## Appendix: Freeze-out of a compensated donor level and its two activation slopes

The electron density of an n-type semiconductor with one donor level and compensating acceptors obeys a quadratic equation under the premises below. This appendix derives that equation, obtains the slope of the density's Arrhenius plot at every temperature, and extracts two limits: a slope equal to the donor energy and a slope equal to half of it.

### 1. Premises and conventions

1. The sample is homogeneous, electrically neutral and in thermal equilibrium at temperature $T$. The chemical potential of the electrons is $\mu$, and $\beta=1/(kT)$.
2. There are $N_D$ donors per volume. Each is either neutral, holding one electron, or positively ionised. One effective level describes them all. It lies at $E_C-E_d$, where $E_C$ is the conduction-band edge and $E_d>0$.
3. The neutral donor has $g$ times as many states as the ionised donor. Excited donor states are left out.
4. There are $N_A$ acceptors per volume, with $0<N_A<N_D$. All are singly negative. Holes are left out of the charge balance.
5. The conduction band is parabolic and nondegenerate. Its density-of-states mass $m_d$ includes all conduction minima and the conventional factor 2 for spin is written separately.
6. $E_d$, $g$ and $m_d$ do not depend on temperature.

The Hall coefficient $R_H$ of a single carrier type at low magnetic field gives the Hall density
$$n_H=\frac{1}{q|R_H|}=\frac{n}{r_H},$$
with elementary charge $q$, electron density $n$ and Hall factor $r_H$. Taking logarithms and differentiating,
$$-\frac{d\ln n_H}{d\beta}=-\frac{d\ln n}{d\beta}+\frac{d\ln r_H}{d\beta}.$$
A further premise is that $r_H$ is constant over each fitted interval. The last term then vanishes, and the slopes of $n_H$ and $n$ agree.

### 2. Electrons in the band

With energy $x=E-E_C$ measured from the band edge, the density of states is
$$D(x)=\frac{1}{2\pi^2}\left(\frac{2m_d}{\hbar^2}\right)^{3/2}\sqrt{x}.$$
Nondegeneracy replaces the Fermi function by $e^{-(E-\mu)/kT}$. Since
$$\int_0^\infty \sqrt{x}\,e^{-x/kT}dx=\frac{\sqrt\pi}{2}(kT)^{3/2},$$
the electron density is
$$n=N_C\,e^{-(E_C-\mu)/kT},\qquad N_C=2\left(\frac{m_dkT}{2\pi\hbar^2}\right)^{3/2}. \tag{1}$$
Thus $N_C\propto T^{3/2}$.

### 3. Donor occupation and charge neutrality

In the grand canonical ensemble, the weight of the neutral donor relative to the ionised donor is the degeneracy ratio times the Boltzmann factor for adding one electron at energy $E_C-E_d$. Hence
$$\frac{N_D^0}{N_D^+}=g\,e^{(\mu-E_C+E_d)/kT}.$$
Equation (1) gives $e^{(\mu-E_C)/kT}=n/N_C$. With the definition
$$K(T)=\frac{N_C}{g}\,e^{-E_d/kT}, \tag{2}$$
the ratio becomes $N_D^0/N_D^+=n/K$. Because $N_D^0+N_D^+=N_D$,
$$N_D^+=\frac{N_D}{1+n/K}=\frac{N_DK}{K+n}.$$

Neutrality requires $n+N_A=N_D^+$. Multiplication by $K+n$ yields
$$(n+N_A)(K+n)=N_DK.$$
Moving the terms proportional to $K$ to one side gives
$$n(n+N_A)=K(N_D-N_A-n).$$
Since $N_D^0=N_D-N_A-n$ is positive, division by it is allowed:
$$\boxed{\frac{n(n+N_A)}{N_D-N_A-n}=\frac{N_C}{g}\,e^{-E_d/kT}} \tag{3}$$

Write $\Delta=N_D-N_A$. On $0<n<\Delta$ the left side of (3) rises continuously from zero to infinity, because its numerator increases and its denominator decreases. There is therefore one physical solution for each $K>0$. It is the positive root of $n^2+(N_A+K)n-K\Delta=0$, which can be written without subtraction of nearly equal terms as
$$n=\frac{2K\Delta}{N_A+K+\sqrt{(N_A+K)^2+4K\Delta}}. \tag{4}$$
$K$ increases with $T$, so $n$ does as well.

### 4. The slope at any temperature

The logarithm of (3) is
$$\ln n+\ln(n+N_A)-\ln(\Delta-n)=\ln K.$$
Differentiation with respect to $\ln n$ gives
$$\frac{d\ln K}{d\ln n}=S(n)=1+\frac{n}{n+N_A}+\frac{n}{\Delta-n}. \tag{5}$$
From (2), $\ln K$ equals a constant plus $\tfrac32\ln T-\beta E_d$. Since $T=1/(k\beta)$, one has $d\ln T/d\beta=-kT$, and therefore
$$-\frac{d\ln K}{d\beta}=E_d+\tfrac32kT.$$
The chain rule then gives the uncorrected slope
$$-\frac{d\ln n}{d\beta}=\frac{E_d+\tfrac32kT}{S}. \tag{6}$$

A prefactor correction divides $n$ by a power of $T$ before the plot is made. Let that power be $3p/2$. The corrected slope is
$$E_p=-\frac{d}{d\beta}\ln\frac{n}{T^{3p/2}}
=\frac{E_d+\tfrac32kT}{S}-\tfrac32p\,kT. \tag{7}$$
The two limits below require different values of $p$, because $K$ enters $n$ with different powers.

### 5. Freeze-out with $n\ll N_A$: slope $E_d$

Define $u=n/N_A$ and $v=n/\Delta$. Equation (3) can be rearranged without approximation to
$$n=\frac{K\Delta}{N_A}\,\frac{1-v}{1+u}.$$
Freeze-out means $v\ll1$, and the first regime adds $u\ll1$. Both conditions are needed: under close compensation $\Delta$ can be smaller than $N_A$, so that $n\ll N_A$ does not by itself imply $n\ll\Delta$. For $u,v\to0$,
$$n\simeq\frac{N_D-N_A}{N_A}\,\frac{N_C}{g}\,e^{-E_d/kT}. \tag{8}$$
The prefactor varies as $T^{3/2}$, which fixes $p=1$.

The limit of the slope follows from (5) directly, without differentiating an approximation:
$$S-1=\frac{u}{1+u}+\frac{v}{1-v}.$$
Equation (7) with $p=1$ gives
$$E_d-E_1=\left(E_d+\tfrac32kT\right)\frac{S-1}{S}. \tag{9}$$
The right side is positive and tends to zero with $u$ and $v$ at bounded $kT$. Hence $E_1$ approaches $E_d$ from below.

This regime is reached by every sample with $0<N_A<N_D$ on sufficient cooling under the stated premises. Indeed $K\to0$ as $T\to0$, and (4) implies $n<K\Delta/N_A$, so $u$ and $v$ both tend to zero.

### 6. Freeze-out with $N_A\ll n\ll N_D$: slope $E_d/2$

Now define $w=N_A/n$. Equation (3) becomes
$$n^2=K\Delta\,\frac{1-v}{1+w}.$$
The two inequalities imply $N_A/N_D=(N_A/n)(n/N_D)\to0$. Therefore $\Delta/N_D\to1$ and $v\to0$, while $w\to0$ by assumption. The positive square root is
$$n\simeq\sqrt{\frac{N_DN_C}{g}}\;e^{-E_d/2kT}. \tag{10}$$
Its prefactor varies as $T^{3/4}$, which fixes $p=\tfrac12$. Equation (5) now reads
$$2-S=\frac{w}{1+w}-\frac{v}{1-v},$$
and (7) gives
$$E_{1/2}-\frac{E_d}{2}=\left(E_d+\tfrac32kT\right)\frac{2-S}{2S}. \tag{11}$$
The right side tends to zero with $w$ and $v$ at bounded $kT$. The corrected slope is therefore $E_d/2$.

The choice of correction matters. For $S\to2$, no correction gives $E_d/2+\tfrac34kT$, while division by $T^{3/2}$ gives $E_d/2-\tfrac34kT$. Division by $T^{3/4}$ removes the thermal term.

### 7. Where the slope changes, and when the half slope forms a plateau

Differentiating (5) gives
$$\frac{dS}{d\ln n}=\frac{nN_A}{(n+N_A)^2}+\frac{n\Delta}{(\Delta-n)^2}>0. \tag{12}$$
Thus $S$ rises steadily with temperature, starting from 1. It passes through 2 once. Setting $S=2$ in (5) gives
$$\frac{n}{\Delta-n}=\frac{N_A}{n+N_A},$$
hence $(n+N_A)^2=N_AN_D$ and
$$n_*=\sqrt{N_AN_D}-N_A. \tag{13}$$
To find the corresponding $K$, multiply the preceding relation by $n_*+N_A$. Its left side becomes the left side of (3), and its right side becomes $N_A$. The temperature $T_*$ of this point therefore satisfies
$$K(T_*)=N_A. \tag{14}$$

Passing through $S=2$ is not yet a plateau. With $r=\sqrt{N_A/N_D}$, equation (13) gives $n_*=N_Dr(1-r)$, $n_*+N_A=N_Dr$ and $\Delta-n_*=N_D(1-r)$. The two terms of (12) become $r(1-r)$ and $r(1+r)$, so
$$\left.\frac{dS}{d\ln n}\right|_{n_*}=2\sqrt{\frac{N_A}{N_D}}. \tag{15}$$
A slowly varying half slope thus requires $\sqrt{N_A/N_D}\ll1$. The same condition follows from the width of the window: demanding $n\ge N_A/\varepsilon$ and $n\le\varepsilon N_D$ for a small margin $\varepsilon$ is possible if and only if $N_A/N_D\le\varepsilon^2$.

For $N_D>2N_A$, a convenient marker between the two regimes is $n=N_A$. Substitution in (3) places it at
$$K(T_x)=\frac{2N_A^2}{N_D-2N_A}. \tag{16}$$

The chemical potential explains the factor of two. Equations (1) and (2) give $\mu=E_C-E_d+kT\ln[n/(gK)]$. Inserting (8) and (10) yields, respectively,
$$\mu\simeq E_C-E_d+kT\ln\frac{N_D-N_A}{gN_A},$$
$$\mu\simeq E_C-\frac{E_d}{2}+\frac{kT}{2}\ln\frac{N_D}{gN_C}.$$
In the first regime the acceptors fix the density of ionised donors at nearly $N_A$, which ties $\mu$ to the donor level. In the second, each band electron leaves one ionised donor behind, so $n^2\simeq KN_D$ and the activation energy is halved.

### 8. Numerical illustration: nitrogen-doped 4H-SiC with one effective level

Consider a model sample with $N_D=$ 10¹⁷ cm$^{-3}$ and $N_A=$ 10¹³ cm$^{-3}$. The effective level is assumed to have $E_d=$ 80 meV and $g=$ 2, and the density-of-states mass is assumed to be 0.8 free-electron masses. The slopes obtained below belong to this model. They are evaluated in two intervals, from 34 to 36 K and from 78 to 82 K.

Equations (2), (4) and (5) give:

| $T$ (K) | $n$ (cm$^{-3}$) | $n/N_A$ | $n/N_D$ | $S$ |
|---:|---:|---:|---:|---:|
| 34 | 4.74 × 10⁹ | 4.74 × 10⁻⁴ | 4.74 × 10⁻⁸ | 1.0005 |
| 36 | 2.35 × 10¹⁰ | 0.00235 | 2.35 × 10⁻⁷ | 1.0023 |
| 78 | 8.89 × 10¹⁴ | 88.9 | 0.00889 | 1.9978 |
| 82 | 1.23 × 10¹⁵ | 123 | 0.0123 | 2.0045 |

The marker (16) lies at $T_x=$ 47.7 K, between the intervals. Equation (14) gives $T_*=$ 79.3 K, inside the upper interval.

Equation (7) gives the slope $E_p$ at every temperature, plotted here for the three corrections with $N_D=$ 10¹⁷ cm$^{-3}$, $N_A=$ 10¹³ cm$^{-3}$, $E_d=$ 80 meV, $g=$ 2 and $m_d$ equal to 0.8 free-electron masses. On cooling below $T_x$, the curve for $p=1$ approaches $E_d$ from below. Well above $T_x$, the curve for $p=\tfrac12$ levels off near $E_d/2$, while the uncorrected slope stays above that value and the slope for $p=1$ falls below it.

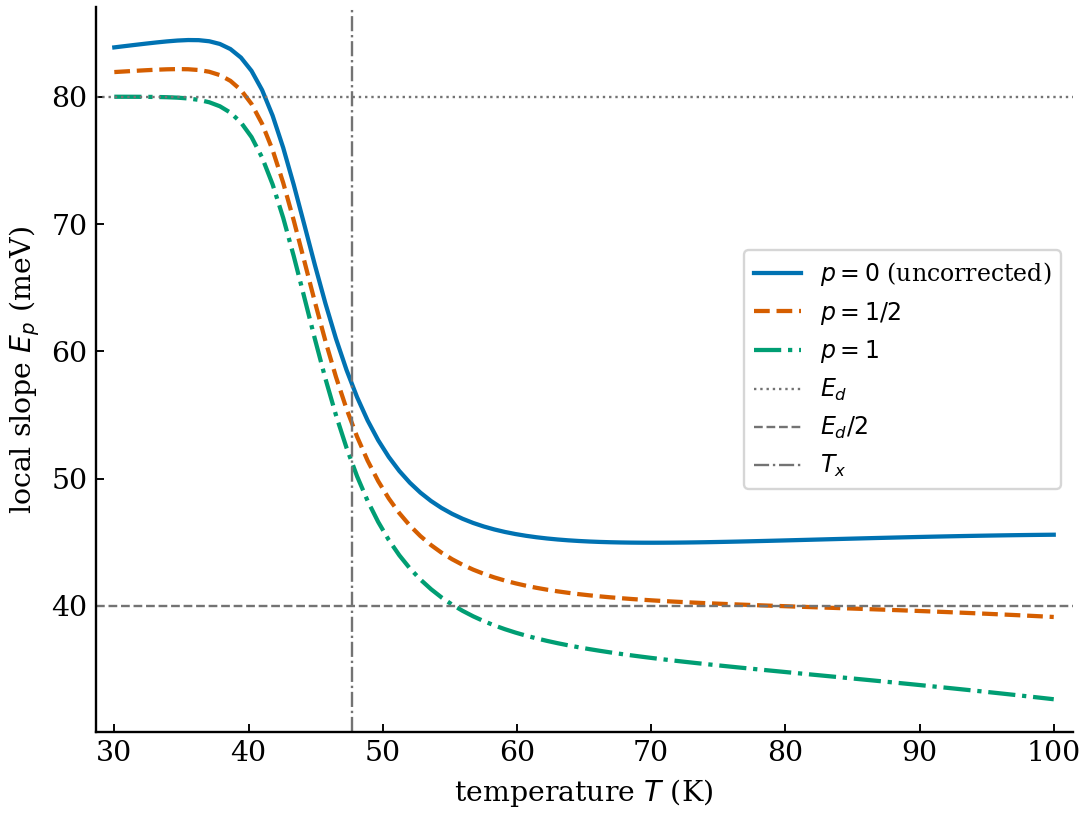

For temperatures $T_1<T_2$, the two-point slope is
$$E_p^{(12)}=\frac{\ln(n_2/n_1)-\tfrac32p\ln(T_2/T_1)}{1/(kT_1)-1/(kT_2)}.$$
By the mean-value theorem it equals $E_p$ at some temperature between $T_1$ and $T_2$. The results are:

| Interval | $p=0$ (meV) | $p=1$ (meV) | $p=\tfrac12$ (meV) |
|---|---:|---:|---:|
| 34 to 36 K | 84.42 | **79.90** | 82.16 |
| 78 to 82 K | 45.14 | 34.81 | **39.97** |

The bold entries carry the correction belonging to their regime. The lower interval returns the donor energy directly. The upper interval returns half of it, and doubling gives 79.95 meV. Doubling the uncorrected upper slope would instead give 90.29 meV.

Two premises can be checked at 82 K. First, $n/N_C=$ 4.81 × 10⁻⁴, so the Boltzmann form is consistent there. Since $-d\ln(n/N_C)/d\beta=E_1$, and $E_1>0$ throughout the range below this temperature, cooling reduces the ratio further.

Second, the hole density is $p_h=N_CN_Ve^{-E_g/kT}/n$, where $N_V$ has the form of $N_C$ with the hole mass. With the compiled gap $E_g=$ 3.26 eV (Deguchi 2016, temperature not stated), taken as constant, and an assumed hole density-of-states mass of 1 free-electron mass, $\log_{10}(p_h/N_A)=$ −191. Its slope is
$$-\frac{d\ln p_h}{d\beta}=E_g+3kT-\frac{E_d+\tfrac32kT}{S}>0,$$
because $E_g>E_d$ and $S>1$. Holes therefore become still fewer on cooling, and their omission from the neutrality condition is consistent over both intervals.